# Density, density matrix and one-body averages from the Green's function

The time-ordered one-particle Green's function $G$ of a fermion system at zero temperature determines the one-body density matrix $\gamma$, and through it the ground-state averages of one-body operators. This page derives $\gamma$ as an equal-time limit of $G$, as a sum over removal amplitudes, as a frequency integral of $G$ and as an integral of the spectral function. It then obtains the density, the momentum distribution and the kinetic energy, and evaluates the $\pi$ bond order of ethylene in the Hückel model.

## Premises and conventions

We set $\hbar=1$, so that frequencies are energies and wave vectors are momenta. The label $x=(\mathbf r,\sigma)$ combines position and spin, and $\int dx$ includes the spin sum. The field operators obey

$$\{\psi(x),\psi^\dagger(x')\}=\delta(x-x'),\qquad \{\psi(x),\psi(x')\}=0. \tag{1}$$

The derivation rests on four premises.

- **P1.** The Hamiltonian $\hat H$ is Hermitian, independent of time, and conserves the particle number. It may contain interactions of any strength.
- **P2.** For each particle number $M$ there is a complete orthonormal set of eigenstates $|M,m\rangle$ with discrete energies $E_m^{(M)}$. The index $m=0$ marks the lowest energy.
- **P3.** The system is in its normalized, nondegenerate $N$-particle ground state $|\Psi_0\rangle=|N,0\rangle$. Brackets $\langle\cdots\rangle$ denote averages in this state.
- **P4.** There is an energy $\mu$, the chemical potential, with

$$E_0^{(N)}-E_0^{(N-1)}<\mu<E_0^{(N+1)}-E_0^{(N)}. \tag{2}$$

Heisenberg operators evolve with $\hat H$ itself, $\psi(x,t)=e^{i\hat Ht}\psi(x)e^{-i\hat Ht}$. Frequencies are therefore measured on the energy scale of $\hat H$, with no shift by $\mu$. The Green's function is

$$G(xt,x't')=-i\langle\mathcal T\,\psi(x,t)\psi^\dagger(x',t')\rangle, \tag{3}$$

where $\mathcal T$ puts the later operator on the left and supplies a minus sign when it exchanges the two.

A kernel $K(x,x')$ is treated as an operator on one-particle functions. Its matrix elements are $\langle u|K|v\rangle=\int dx\,dx'\,u^*(x)K(x,x')v(x')$, its adjoint has the kernel $K^*(x',x)$, and its trace is $\int dx\,K(x,x)$. The unit operator $\mathbb 1$ has the kernel $\delta(x-x')$. Limits and sums of kernels are meant for matrix elements between normalizable functions, and frequency integrals of sums over states are taken term by term. In a model with a finite orbital basis these sums are finite, and $\mathbb 1$ is the unit matrix of that basis.

## Step 1. The density matrix fixes one-body averages

We define the one-body density matrix by

$$\gamma(x,x')=\langle\psi^\dagger(x')\psi(x)\rangle. \tag{4}$$

The first argument belongs to the annihilation operator, as it does in $G$. A one-body operator with one-particle kernel $o(x,x')$ is

$$\hat O=\int dx\,dx'\,\psi^\dagger(x)\,o(x,x')\,\psi(x').$$

The kernel is a number and can be taken out of the average. By (4), the remaining factor $\langle\psi^\dagger(x)\psi(x')\rangle$ is $\gamma(x',x)$, with the arguments reversed. Provided that the trace converges,

$$\langle\hat O\rangle=\int dx\,dx'\,o(x,x')\,\gamma(x',x)=\operatorname{Tr}(o\gamma). \tag{5}$$

Three properties of $\gamma$ follow. First, complex conjugation of (4) gives $\gamma^*(x,x')=\gamma(x',x)$, so $\gamma$ is Hermitian. Second, the choice $o=\mathbb 1$ makes $\hat O$ the number operator, so $\operatorname{Tr}\gamma=N$.

Third, take a normalized orbital $u$ and its annihilation operator $c_u=\int dx\,u^*(x)\psi(x)$. Then $\langle u|\gamma|u\rangle=\langle c_u^\dagger c_u\rangle$ is the squared norm of $c_u|\Psi_0\rangle$. By (1) it also equals one minus the squared norm of $c_u^\dagger|\Psi_0\rangle$. Neither squared norm can be negative, so

$$0\le\langle u|\gamma|u\rangle\le1. \tag{6}$$

## Step 2. The equal-time limit

Because $|\Psi_0\rangle$ is an eigenstate of a time-independent Hamiltonian, $G$ depends on the two times through their difference $\tau=t-t'$. Writing out the time ordering with the step function $\theta$ gives

$$G(x,x';\tau)=-i\theta(\tau)\langle\psi(x,t)\psi^\dagger(x',t')\rangle+i\theta(-\tau)\langle\psi^\dagger(x',t')\psi(x,t)\rangle. \tag{7}$$

The operator order of (4) occurs in the second term, where $t'$ is later than $t$. Let $t'$ approach $t$ from above, written $t'=t^+$ or $\tau\to0^-$. At equal times the evolution operators between the two fields cancel, and the outer ones give opposite phases when they act on the ground state. The second term therefore tends to $i\gamma(x,x')$. Multiplication by $-i$ yields

$$\gamma(x,x')=-i\,G(xt,x't^+). \tag{8}$$

The side from which the limit is taken matters. For $\tau\to0^+$ the first term of (7) survives, and the anticommutator (1) turns it into

$$G(x,x';0^+)=-i\,[\delta(x-x')-\gamma(x,x')].$$

Thus $G$ jumps at equal times by $G(0^+)-G(0^-)=-i\mathbb 1$, whatever the interaction.

## Step 3. Removal and addition amplitudes

The state $\psi(x)|\Psi_0\rangle$ has $N-1$ particles, and $\psi^\dagger(x')|\Psi_0\rangle$ has $N+1$. By P2 each can be expanded in the eigenstates with that particle number. We define removal amplitudes $g_m$ and addition amplitudes $f_l$, with their energies, by

$$g_m(x)=\langle N-1,m|\psi(x)|\Psi_0\rangle,\qquad \varepsilon_m^-=E_0^{(N)}-E_m^{(N-1)},$$

$$f_l(x)=\langle\Psi_0|\psi(x)|N+1,l\rangle,\qquad \varepsilon_l^+=E_l^{(N+1)}-E_0^{(N)}.$$

Insert the complete set of $(N-1)$-particle states between the operators in (4). Since $\langle\Psi_0|\psi^\dagger(x')|N-1,m\rangle=g_m^*(x')$, the result is

$$\gamma(x,x')=\sum_m g_m(x)\,g_m^*(x'). \tag{9}$$

Inserting the $(N+1)$-particle states into $\langle\psi(x)\psi^\dagger(x')\rangle$ and using (1) gives the complement,

$$\sum_l f_l(x)\,f_l^*(x')=\delta(x-x')-\gamma(x,x'). \tag{10}$$

The same insertions resolve the time dependence of (7). Each evolution operator then acts on an eigenstate, so that

$$\langle N-1,m|\psi(x,t)|\Psi_0\rangle=e^{iE_m^{(N-1)}t}\,g_m(x)\,e^{-iE_0^{(N)}t}=g_m(x)\,e^{-i\varepsilon_m^-t}.$$

In the same way $\langle\Psi_0|\psi(x,t)|N+1,l\rangle=f_l(x)e^{-i\varepsilon_l^+t}$. Multiply each matrix element by its complex conjugate at $x',t'$ and sum over the states. With $|g_m\rangle\langle g_m|$ standing for the kernel $g_m(x)g_m^*(x')$, and likewise for $f_l$,

$$G(\tau)=i\theta(-\tau)\sum_m|g_m\rangle\langle g_m|\,e^{-i\varepsilon_m^-\tau}-i\theta(\tau)\sum_l|f_l\rangle\langle f_l|\,e^{-i\varepsilon_l^+\tau}. \tag{11}$$

For normalized $u$ and $v$, the Cauchy–Schwarz inequality together with (6) and (9) gives $\sum_m|\langle u|g_m\rangle\langle g_m|v\rangle|\le1$. The removal series in (11) therefore converges uniformly in $\tau$, and its limit $\tau\to0^-$ may be taken term by term. That limit is $i$ times the sum (9), in agreement with (8).

The derivation does not require the $g_m$ to be orthogonal or normalized. Their squared norms $Z_m=\langle g_m|g_m\rangle$ obey $\sum_m Z_m=N$, which is the trace of (9). For a nonzero amplitude, the choice $u=g_m/\sqrt{Z_m}$ in (9) gives $\langle u|\gamma|u\rangle\ge Z_m$, and (6) then implies $Z_m\le1$.

## Step 4. The frequency integral

We define the Fourier transform with a damping rate $\eta>0$,

$$G_\eta(\omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\omega\tau-\eta|\tau|}\,G(\tau),$$

and write $G(\omega)$ for its limit $\eta\to0^+$. The two halves of the time axis give the elementary integrals

$$i\int_{-\infty}^0d\tau\,e^{i(\omega-\varepsilon)\tau+\eta\tau}=\frac1{\omega-\varepsilon-i\eta},\qquad -i\int_0^{\infty}d\tau\,e^{i(\omega-\varepsilon)\tau-\eta\tau}=\frac1{\omega-\varepsilon+i\eta}.$$

Applied to (11), they yield the Lehmann representation

$$G_\eta(\omega)=\sum_m\frac{|g_m\rangle\langle g_m|}{\omega-\varepsilon_m^--i\eta}+\sum_l\frac{|f_l\rangle\langle f_l|}{\omega-\varepsilon_l^++i\eta}. \tag{12}$$

The removal poles lie above the real axis and the addition poles lie below it. To select the removal poles, multiply by $e^{i\omega s}$ with $s>0$ and integrate over real $\omega$. This factor decays in the upper half-plane, and each term of (12) falls off as $1/\omega$. By Jordan's lemma a large semicircle in the upper half-plane then contributes nothing in the limit, and it can be added to close the contour counterclockwise. The residue theorem gives

$$\int\frac{d\omega}{2\pi i}\,\frac{e^{i\omega s}}{\omega-\varepsilon-i\eta}=e^{i\varepsilon s-\eta s},\qquad \int\frac{d\omega}{2\pi i}\,\frac{e^{i\omega s}}{\omega-\varepsilon+i\eta}=0.$$

Summing over the poles, we obtain

$$\int\frac{d\omega}{2\pi i}\,e^{i\omega s}\,G_\eta(\omega)=e^{-\eta s}\sum_m|g_m\rangle\langle g_m|\,e^{i\varepsilon_m^-s}.$$

As $s\to0^+$ the right side tends to the sum (9), for every $\eta>0$. Hence

$$\gamma(x,x')=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi i}\,e^{i\omega0^+}\,G(x,x';\omega). \tag{13}$$

The symbol $0^+$ means that the integral is done first and the limit $s\to0^+$ afterwards. It is the frequency form of the prescription $t'=t^+$.

To see what the factor contributes, set $s=0$ first and integrate from $-\Lambda$ to $\Lambda$. Each pole term splits as

$$\frac1{\omega-\varepsilon\mp i\eta}=\frac{\omega-\varepsilon}{(\omega-\varepsilon)^2+\eta^2}\pm i\pi L_\eta(\omega-\varepsilon),\qquad L_\eta(y)=\frac{\eta/\pi}{y^2+\eta^2}. \tag{14}$$

The real part integrates to $\tfrac12\ln\{[(\Lambda-\varepsilon)^2+\eta^2]/[(\Lambda+\varepsilon)^2+\eta^2]\}$, which vanishes as $\Lambda\to\infty$. The Lorentzian $L_\eta$ has unit area. After division by $2\pi i$, each removal pole thus counts with weight $+\tfrac12$ and each addition pole with weight $-\tfrac12$. Equations (9) and (10) give

$$\lim_{\Lambda\to\infty}\int_{-\Lambda}^{\Lambda}\frac{d\omega}{2\pi i}\,G_\eta(\omega)=\tfrac12\gamma-\tfrac12(\mathbb 1-\gamma)=\gamma-\tfrac12\mathbb 1. \tag{15}$$

Omitting the factor therefore lowers the occupation of every normalized orbital by $\tfrac12$. It leaves the matrix elements between orthogonal orbitals unchanged.

## Step 5. The spectral function

The spectral function collects the pole weights of (12) at their energies:

$$A(\omega)=\sum_m|g_m\rangle\langle g_m|\,\delta(\omega-\varepsilon_m^-)+\sum_l|f_l\rangle\langle f_l|\,\delta(\omega-\varepsilon_l^+). \tag{16}$$

It is a sum of positive semidefinite operators. Adding (9) and (10) shows that it is normalized to $\int d\omega\,A(\omega)=\mathbb 1$, with no factor $2\pi$ in the measure.

Premise P4 now enters for the first time. No state lies below the ground state of its own particle number, so $\varepsilon_m^-\le\varepsilon_0^-$ and $\varepsilon_l^+\ge\varepsilon_0^+$. With (2),

$$\varepsilon_m^-<\mu<\varepsilon_l^+\qquad\text{for all }m\text{ and }l. \tag{17}$$

An integral of (16) from $-\infty$ to $\mu$ therefore contains every removal term and no addition term. Its value is the sum (9):

$$\gamma(x,x')=\int_{-\infty}^{\mu}d\omega\,A(x,x';\omega). \tag{18}$$

The result is the same for every $\mu$ allowed by (2), because $A$ vanishes between $\varepsilon_0^-$ and $\varepsilon_0^+$.

To obtain $A$ from $G$, subtract from (12) its adjoint. The numerators are Hermitian, so the real parts in (14) cancel and

$$\frac{G_\eta(\omega)-G_\eta^\dagger(\omega)}{2\pi i}=\sum_m|g_m\rangle\langle g_m|\,L_\eta(\omega-\varepsilon_m^-)-\sum_l|f_l\rangle\langle f_l|\,L_\eta(\omega-\varepsilon_l^+).$$

As $\eta\to0^+$ each Lorentzian becomes a delta function. By (17), the terms with a plus sign lie below $\mu$ and those with a minus sign lie above it. Consequently

$$A(\omega)=\operatorname{sgn}(\mu-\omega)\,\frac{G(\omega)-G^\dagger(\omega)}{2\pi i}. \tag{19}$$

For a diagonal element this reduces to $\langle u|A|u\rangle=\operatorname{sgn}(\mu-\omega)\operatorname{Im}\langle u|G|u\rangle/\pi$.

## Step 6. An integral that avoids the poles

The spectral function defines a Green's function of a complex frequency $z$,

$$\mathcal G(z)=\int d\omega\,\frac{A(\omega)}{z-\omega}=\sum_m\frac{|g_m\rangle\langle g_m|}{z-\varepsilon_m^-}+\sum_l\frac{|f_l\rangle\langle f_l|}{z-\varepsilon_l^+}. \tag{20}$$

By (17), the vertical line $z=\mu+i\nu$ with real $\nu$ meets no pole. For a pole at $\varepsilon$, put $d=\mu-\varepsilon$ and write $1/(d+i\nu)=(d-i\nu)/(d^2+\nu^2)$. The imaginary part is odd in $\nu$ and drops out of a symmetric integral, leaving

$$\int_{-\Lambda}^{\Lambda}\frac{d\nu}{2\pi}\,\frac1{d+i\nu}=\frac1\pi\arctan\frac\Lambda d.$$

As $\Lambda\to\infty$ this tends to $+\tfrac12$ for a removal pole, where $d>0$, and to $-\tfrac12$ for an addition pole, where $d<0$. These are the weights that led to (15), so

$$\gamma=\tfrac12\mathbb 1+\lim_{\Lambda\to\infty}\int_{-\Lambda}^{\Lambda}\frac{d\nu}{2\pi}\,\mathcal G(\mu+i\nu). \tag{21}$$

## Step 7. Density, momentum distribution and kinetic energy

Substituting (8), (9), (13) and (18) into (5) gives the general result

$$\langle\hat O\rangle=-i\operatorname{Tr}[o\,G(\tau=0^-)]=\sum_m\langle g_m|o|g_m\rangle=\int\frac{d\omega}{2\pi i}\,e^{i\omega0^+}\operatorname{Tr}[o\,G(\omega)]=\int_{-\infty}^{\mu}d\omega\,\operatorname{Tr}[o\,A(\omega)]. \tag{22}$$

The first three forms rest on P1 to P3. The last form uses P4 as well.

**Density.** The density operator at $\mathbf r$ is $\sum_\sigma\psi^\dagger(\mathbf r\sigma)\psi(\mathbf r\sigma)$. Its average is the diagonal of $\gamma$, summed over spin:

$$n(\mathbf r)=\sum_\sigma\gamma(\mathbf r\sigma,\mathbf r\sigma)=-i\sum_\sigma G(\mathbf r\sigma t,\mathbf r\sigma t^+)=\sum_{m,\sigma}|g_m(\mathbf r\sigma)|^2. \tag{23}$$

A local, spin-independent potential has the kernel $v(\mathbf r)\delta(x-x')$, and (5) reduces its average to $\int d^3r\,v(\mathbf r)n(\mathbf r)$.

**Orbital basis.** Expand $\psi(x)=\sum_j\phi_j(x)c_j$ in orthonormal spin orbitals. Taking matrix elements of (4) and (18) gives

$$\gamma_{jk}=\langle c_k^\dagger c_j\rangle=\int_{-\infty}^{\mu}d\omega\,A_{jk}(\omega),\qquad \langle\hat O\rangle=\sum_{j,k}o_{jk}\,\gamma_{kj}. \tag{24}$$

**Momentum distribution.** In a periodic box of volume $V$, choose as orbitals the plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ with spin $\sigma$. Let $A_\sigma(\mathbf k,\omega)$ be the diagonal element of $A$ in this basis. The diagonal of (24) is then

$$n_{\mathbf k\sigma}=\langle c_{\mathbf k\sigma}^\dagger c_{\mathbf k\sigma}\rangle=\int_{-\infty}^{\mu}d\omega\,A_\sigma(\mathbf k,\omega). \tag{25}$$

By Step 1, these occupations lie between zero and one and add up to $N$.

**Kinetic energy.** For particles of mass $m_e$, the operator $-\nabla^2/2m_e$ is diagonal in plane waves, with eigenvalues $k^2/2m_e$. The double sum in (24) collapses to

$$T=\sum_{\mathbf k,\sigma}\frac{k^2}{2m_e}\,n_{\mathbf k\sigma}. \tag{26}$$

Translation invariance of the state was not assumed: elements of $\gamma$ between different wave vectors may be present, but they multiply vanishing elements of the kinetic operator. If both spin directions have the same occupations, the spin sum is a factor of 2.

## Step 8. Independent particles

Let $\hat H$ be a one-body operator whose kernel $h$ has orthonormal eigenfunctions $\varphi_\lambda$ and eigenvalues $\varepsilon_\lambda$, so that $\hat H=\sum_\lambda\varepsilon_\lambda c_\lambda^\dagger c_\lambda$. Suppose that a gap separates the $N$ lowest spin orbitals from the rest. The ground state is the determinant that fills these $N$ orbitals, and P3 and P4 hold with $\mu$ in the gap.

For an occupied orbital, $c_\lambda|\Psi_0\rangle$ is a normalized eigenstate with energy $E_0^{(N)}-\varepsilon_\lambda$. For an empty orbital it vanishes. Since $\psi(x)=\sum_\lambda\varphi_\lambda(x)c_\lambda$, the nonzero removal amplitudes are the occupied orbitals, with removal energies $\varepsilon_\lambda$. The same argument applied to $c_\lambda^\dagger|\Psi_0\rangle$ identifies the addition amplitudes with the empty orbitals. Equations (9) and (20) become

$$\gamma=\sum_{\varepsilon_\lambda<\mu}|\varphi_\lambda\rangle\langle\varphi_\lambda|,\qquad \mathcal G(z)=\sum_\lambda\frac{|\varphi_\lambda\rangle\langle\varphi_\lambda|}{z-\varepsilon_\lambda}=(z-h)^{-1}. \tag{27}$$

## Illustration: the bond order of ethylene in the Hückel model

The model has one $\pi$ orbital on each of the two carbon atoms, labelled 1 and 2. The orbitals are taken as orthonormal and hold $N=2$ electrons that do not interact. All matrices below refer to one spin direction and are the same for both. The one-particle Hamiltonian is

$$h=\begin{pmatrix}\alpha&\beta\\ \beta&\alpha\end{pmatrix},\qquad \beta<0.$$

We use the assumed parameters $\alpha=$ −6 eV and $\beta=$ −2.5 eV, so the numbers that follow are those of the model.

The bonding orbital $\varphi_b=(1,1)/\sqrt2$ has the energy $\varepsilon_b=\alpha+\beta=$ −8.50 eV. The antibonding orbital $\varphi_a=(1,-1)/\sqrt2$ has $\varepsilon_a=\alpha-\beta=$ −3.50 eV. Both electrons occupy $\varphi_b$. The gap is $2|\beta|=$ 5 eV, and we choose $\mu=\alpha$ at its centre.

The $\pi$ population of atom $j$ and the $\pi$ bond order are defined as the one-body averages

$$q_j=\sum_\sigma\langle c_{j\sigma}^\dagger c_{j\sigma}\rangle=2\gamma_{jj},\qquad p=\tfrac12\sum_\sigma\langle c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\rangle=\gamma_{12}+\gamma_{21}.$$

The orbitals are real, so $\gamma$ is symmetric and $p=2\gamma_{12}$.

**From the amplitudes.** By Step 8 there is one removal amplitude per spin, $g=\varphi_b$, and one addition amplitude, $f=\varphi_a$. Equation (9) gives

$$\gamma=\frac12\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad q_1=q_2=1,\qquad p=1.$$

**From the equal-time limit.** For $\tau<0$, equation (11) reads $G_{12}(\tau)=\tfrac i2e^{-i\varepsilon_b\tau}$. Then (8) gives $\gamma_{12}=-i\cdot\tfrac i2=\tfrac12$, and again $p=1$.

**From the real-frequency integral.** The off-diagonal element of (12) is

$$G_{\eta,12}(\omega)=\frac12\left[\frac1{\omega-\varepsilon_b-i\eta}-\frac1{\omega-\varepsilon_a+i\eta}\right].$$

The contour of (13) encloses the bonding pole, whose residue is $\tfrac12$. Since the two atomic orbitals are orthogonal, (15) allows the convergence factor to be dropped for this element. Numerical quadrature along the real axis with $\eta=$ 0.25 eV gives $p=$ 1.0000. For a diagonal element the factor is needed: without it, (15) gives $\gamma_{jj}-\tfrac12=0$, and the populations would be lost.

**From the spectral function.** Equation (16) gives

$$A_{12}(\omega)=\tfrac12\,\delta(\omega-\varepsilon_b)-\tfrac12\,\delta(\omega-\varepsilon_a).$$

The integral up to $\mu$ contains the bonding peak and yields $p=1$. If each delta function is replaced by the Lorentzian $L_\eta$, a peak at $\varepsilon$ has the area $\tfrac12+\tfrac1\pi\arctan[(\mu-\varepsilon)/\eta]$ below $\mu$. The difference of the two areas is

$$p_\eta=\frac2\pi\arctan\frac{|\beta|}{\eta}.$$

For the same $\eta$ as above this is 0.9365. It falls short of one because part of the positive peak lies above $\mu$ and part of the negative peak lies below it. Thus (18) requires the limit $\eta\to0^+$, whereas (13) gives the same value at every $\eta>0$.

The antibonding peak at $\varepsilon_a=$ −3.50 eV is negative in the broadened $A_{12}(\omega)$ but positive in $\operatorname{Im}G_{\eta,12}(\omega)/\pi$, while the two curves, both drawn for $\eta=$ 0.25 eV, nearly coincide at the bonding peak. In $\operatorname{Im}G_{\eta,12}/\pi$ the two Lorentzians add, and the area under the whole curve is $p=1$. In $A_{12}$ their tails have opposite signs and cancel at $\mu$, and twice the area below $\mu$ is only $p_\eta=$ 0.9365.

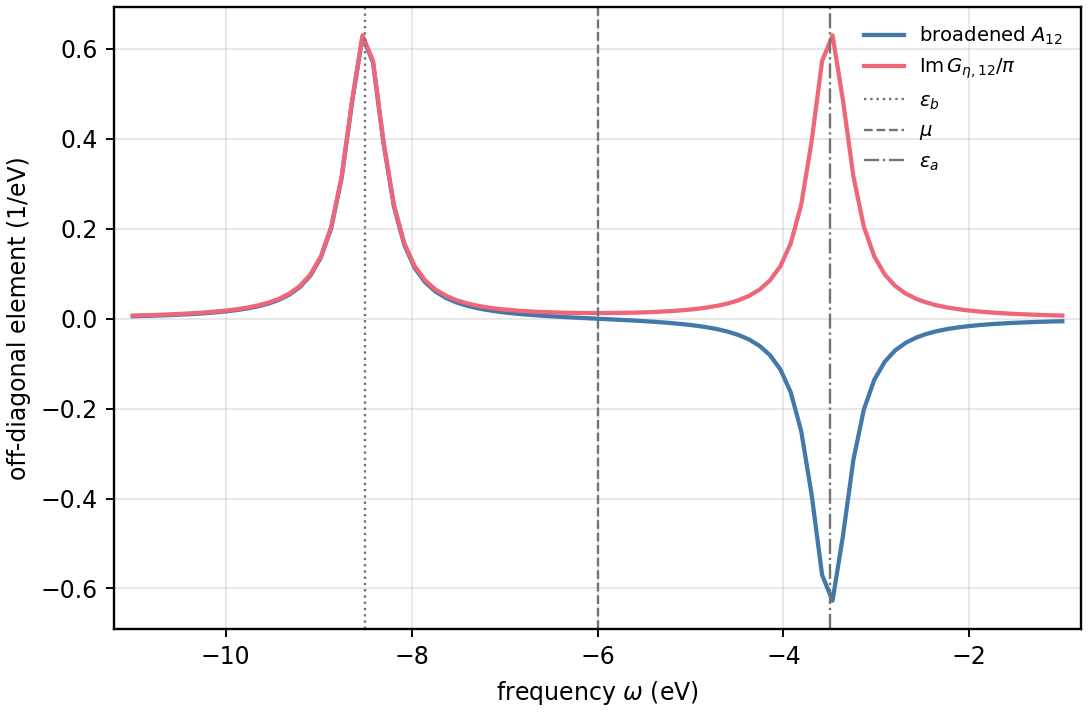

**From the vertical line.** Inverting $z-h$ as in (27) gives

$$\mathcal G(z)=\frac1{(z-\alpha)^2-\beta^2}\begin{pmatrix}z-\alpha&\beta\\ \beta&z-\alpha\end{pmatrix}.$$

At $z=\alpha+i\nu$ the diagonal elements are odd in $\nu$, so (21) gives $\gamma_{jj}=\tfrac12$. The off-diagonal element is $|\beta|/(\nu^2+\beta^2)$. With a finite cutoff the bond order is therefore

$$p(\Lambda)=2\int_{-\Lambda}^{\Lambda}\frac{d\nu}{2\pi}\,\frac{|\beta|}{\nu^2+\beta^2}=\frac2\pi\arctan\frac\Lambda{|\beta|}.$$

The missing part is $1-p(\Lambda)=\tfrac2\pi\arctan(|\beta|/\Lambda)$. It is smaller than $2|\beta|/(\pi\Lambda)$, because $\arctan y<y$ for $y>0$. The table lists the integral, evaluated by quadrature, together with this bound.

| $\Lambda$ (eV) | $p(\Lambda)$ | $1-p(\Lambda)$ | Bound |
|---|---|---|---|
| 2.5 | 0.50000 | 0.50000 | 0.63662 |
| 10 | 0.84404 | 0.15596 | 0.15915 |
| 25 | 0.93655 | 0.06345 | 0.06366 |
| 100 | 0.98409 | 0.01591 | 0.01592 |

**The energy as a one-body average.** The Hückel Hamiltonian is itself a one-body operator, so (24) with $o=h$ and a factor of 2 for spin gives the total $\pi$ energy,

$$E_\pi=2\operatorname{Tr}(h\gamma)=\alpha\,(q_1+q_2)+2\beta p.$$

With $q_1=q_2=1$ and $p=1$ this is −17 eV, equal to the energy $2\varepsilon_b$ of the doubly occupied bonding orbital. The populations contribute −12 eV, which is the energy of two electrons on uncoupled atoms. The off-diagonal part of the density matrix, with bond order $p=1$, contributes the remaining $2\beta p=$ −5 eV.